# A low-rank inverse of the SCF Jacobian from directional derivatives

## The linear problem in an SCF step

A self-consistent field (SCF) cycle maps input occupations $n$ to output occupations $n^{\rm out}(n)$. Define the residual and the Jacobian by

$$R=n^{\rm out}-n,\qquad J=-\frac{\partial R}{\partial n}=1-\frac{\partial n^{\rm out}}{\partial n}.$$

To first order, a step $d$ changes the residual to $R-Jd$, so the Newton step solves $Jd=R$. We take real vectors, the product $\langle x|y\rangle=x^Ty$ with its norm, and an invertible $J$. The directional derivative $f=Jv$ requires the first-order response of the output to one input change $v$, which perturbation theory gives without forming $J$.

## The general statement

Take $m$ independent directions $v_i$ with responses $f_i=Jv_i$, and write $d=\sum_i c_iv_i$. Setting the gradient of $|R-\sum_i c_if_i|^2$ to zero gives

$$\sum_j O_{ij}c_j=\langle f_i|R\rangle,\qquad O_{ij}=\langle f_i|f_j\rangle .$$

The $f_i$ are independent, so $O$ is positive definite. The step that minimises $|R-Jd|$ in the span of the $v_i$ is therefore

$$d_m=G_mR,\qquad G_m=\sum_{i,j=1}^m v_i\,(O^{-1})_{ij}\,f_j^T .$$

This rank-$m$ operator obeys $G_mf_i=v_i$: it inverts $J$ on the span of the responses.

Now choose the Krylov directions $v_1=R$, $v_{i+1}=f_i$. By definition, $m$ steps of the generalised minimal residual method (GMRES), started from $d=0$, minimise the same norm over the same space. The two steps coincide.

If $R$ lies in an $m$-dimensional subspace invariant under $J$, the Krylov space stops growing at some dimension $k\le m$ and is then itself invariant. The invertible $J$ maps it onto itself, so it contains $J^{-1}R$, and $d_k$ solves the linear problem exactly. The construction ends there, because a further direction would make $O$ singular.

## A four-site metal cluster

Model a grain of contact metal by four sites without hopping, each with one spin-degenerate level, sharing five electrons. Site 4 has a deep level whose output occupation is fixed at 2. Sites 1 to 3 have

$$\varepsilon_i=U(n_i-n_i^0),\qquad n_i^{\rm out}=\frac{2}{1+e^{(\varepsilon_i-\mu)/\theta}} .$$

Here $U>0$ is the on-site repulsion, $\theta=k_BT$ is the smearing energy, and the chemical potential $\mu$ keeps three electrons on these sites. The three levels are assumed to coincide at the starting input $n^0$, where $\mu=0$ and the output is $(1,1,1,2)$.

An input change $v$ produces, to first order,

$$\delta n_i^{\rm out}=-\frac{Uv_i-\delta\mu}{2\theta},\qquad \delta\mu=\frac U3(v_1+v_2+v_3),$$

where the subscripts label sites and $\delta\mu$ follows from charge conservation. Hence, at $n^0$,

$$J=1+aP,\qquad a=\frac{U}{2\theta},\qquad P=\frac13\begin{pmatrix}2&-1&-1&0\\-1&2&-1&0\\-1&-1&2&0\\0&0&0&0\end{pmatrix}.$$

The projector $P$ selects two soft occupation modes, which move charge among the half-filled levels and have the eigenvalue $\lambda=1+a$. The third charge-conserving mode exchanges charge with site 4, leaves the output unchanged and has the eigenvalue 1.

## Closed-form solution

Split $R=s+h$ with $s=PR$, and suppose that $S=|s|^2$ and $H=|h|^2$ are both nonzero.

**One direction.** With $v_1=R$ and $f_1=\lambda s+h$,

$$d_1=cR,\qquad c=\frac{\lambda S+H}{\lambda^2S+H},\qquad |R-Jd_1|^2=\frac{a^2SH}{\lambda^2S+H}.$$

The remainder is positive because one coefficient cannot equal both $1/\lambda$, as $s$ requires, and 1, as $h$ requires.

**Two directions.** Adding $v_2=f_1$, with $f_2=\lambda^2s+h$, gives

$$\begin{pmatrix}\lambda^2S+H&\lambda^3S+H\\\lambda^3S+H&\lambda^4S+H\end{pmatrix}\begin{pmatrix}c_1\\c_2\end{pmatrix}=\begin{pmatrix}\lambda S+H\\\lambda^2S+H\end{pmatrix}.$$

The determinant is $\lambda^2a^2SH>0$, and the solution is $c_1=(1+\lambda)/\lambda$, $c_2=-1/\lambda$. Therefore

$$d_2=\frac{s}{\lambda}+h=J^{-1}R .$$

## Numbers

Assume $U$ = 2 eV and $\theta$ = 0.1 eV, so that the model has $\lambda$ = 11. Start from $n^0=(1,1,1,2)-s-h$ with

$$s=\sigma(1,-1,0,0),\qquad h=\tau(-1,-1,-1,3),$$

where $\sigma$ = 0.2 and $\tau$ = 0.1. Then $S$ = 0.0800 and $H$ = 0.120.

After a step $d=ps+qh$, the three levels lie symmetrically about $\mu=-Uq\tau$, and their outputs are $1-\tanh(ap\sigma)$, $1+\tanh(ap\sigma)$ and 1. The linear remainder and the new nonlinear residual obey

$$|R-Jd|^2=(1-\lambda p)^2S+(1-q)^2H,$$

$$|R_{\rm new}|^2=2\,[\sigma(1-p)-\tanh(ap\sigma)]^2+(1-q)^2H .$$

| Step | $p$ | $q$ | Linear remainder | Nonlinear residual |
|---|---|---|---|---|
| None | 0 | 0 | 0.447 | 0.447 |
| Plain iteration, $d=R$ | 1 | 1 | 2.83 | 1.36 |
| Rank one | 0.102 | 0.102 | 0.313 | 0.313 |
| Rank two | 0.0909 | 1 | 0 | 0.00280 |

Plain iteration increases the residual, rank one reduces it, and rank two removes the linear remainder. The nonlinear residual after the rank-two step is $\sqrt2\,(y-\tanh y)$ with $y=a\sigma/\lambda$; it comes from the nonlinearity of the Fermi function.

The residual norm after one step is plotted against the repulsion $U$, at fixed $\theta$ = 0.1 eV, $\sigma$ = 0.2 and $\tau$ = 0.1. Plain iteration increases the nonlinear residual once $U$ exceeds 0.33 eV, while the rank-one step reduces it throughout but gains little at large $U$. The rank-two residual stays below $\sqrt2\,(\sigma-\tanh\sigma)$ = 0.0037 however strong the repulsion, because $y<\sigma$.

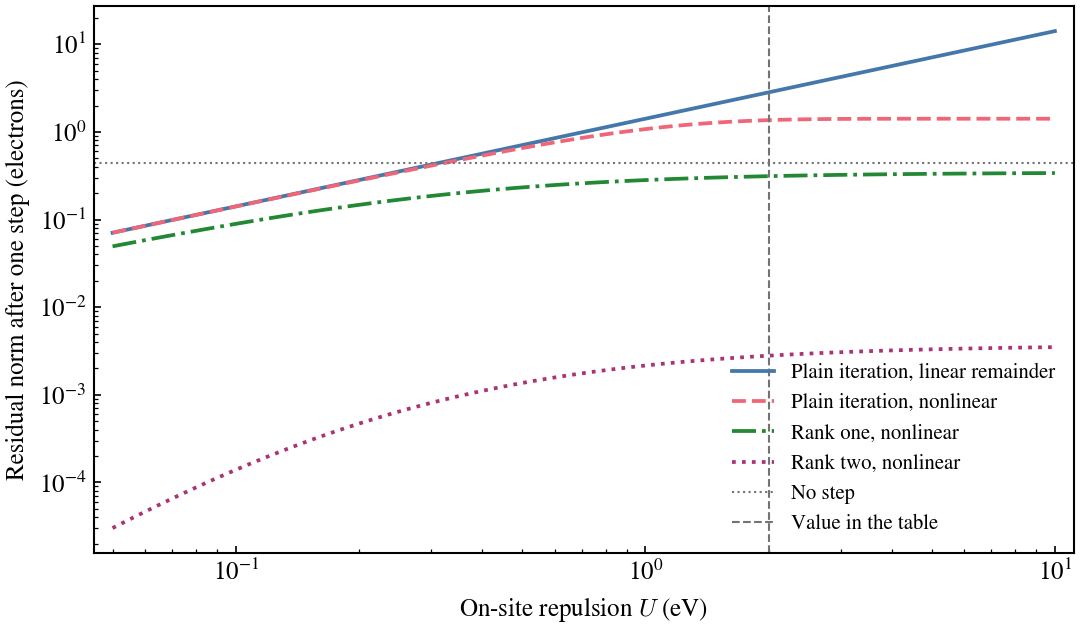

## Comparison with the general statement

The charge-conserving space has three dimensions, but $R$ lies in the invariant plane spanned by $s$ and $h$. The general statement thus predicts termination at $m=2$, as found.

The operator $G_2$ nevertheless differs from $J^{-1}$. The soft mode $u=(1,1,-2,0)$ is orthogonal to both responses, so $G_2u=0$, whereas $J^{-1}u=u/\lambda$.

With $L$ coinciding half-filled levels in place of three, the same derivation gives $J=1+aP$ with a projector of rank $L-1$. Two response calculations still suffice: for this diagonalisable Jacobian, the count equals the number of distinct eigenvalues represented in $R$, however many soft modes share each of them.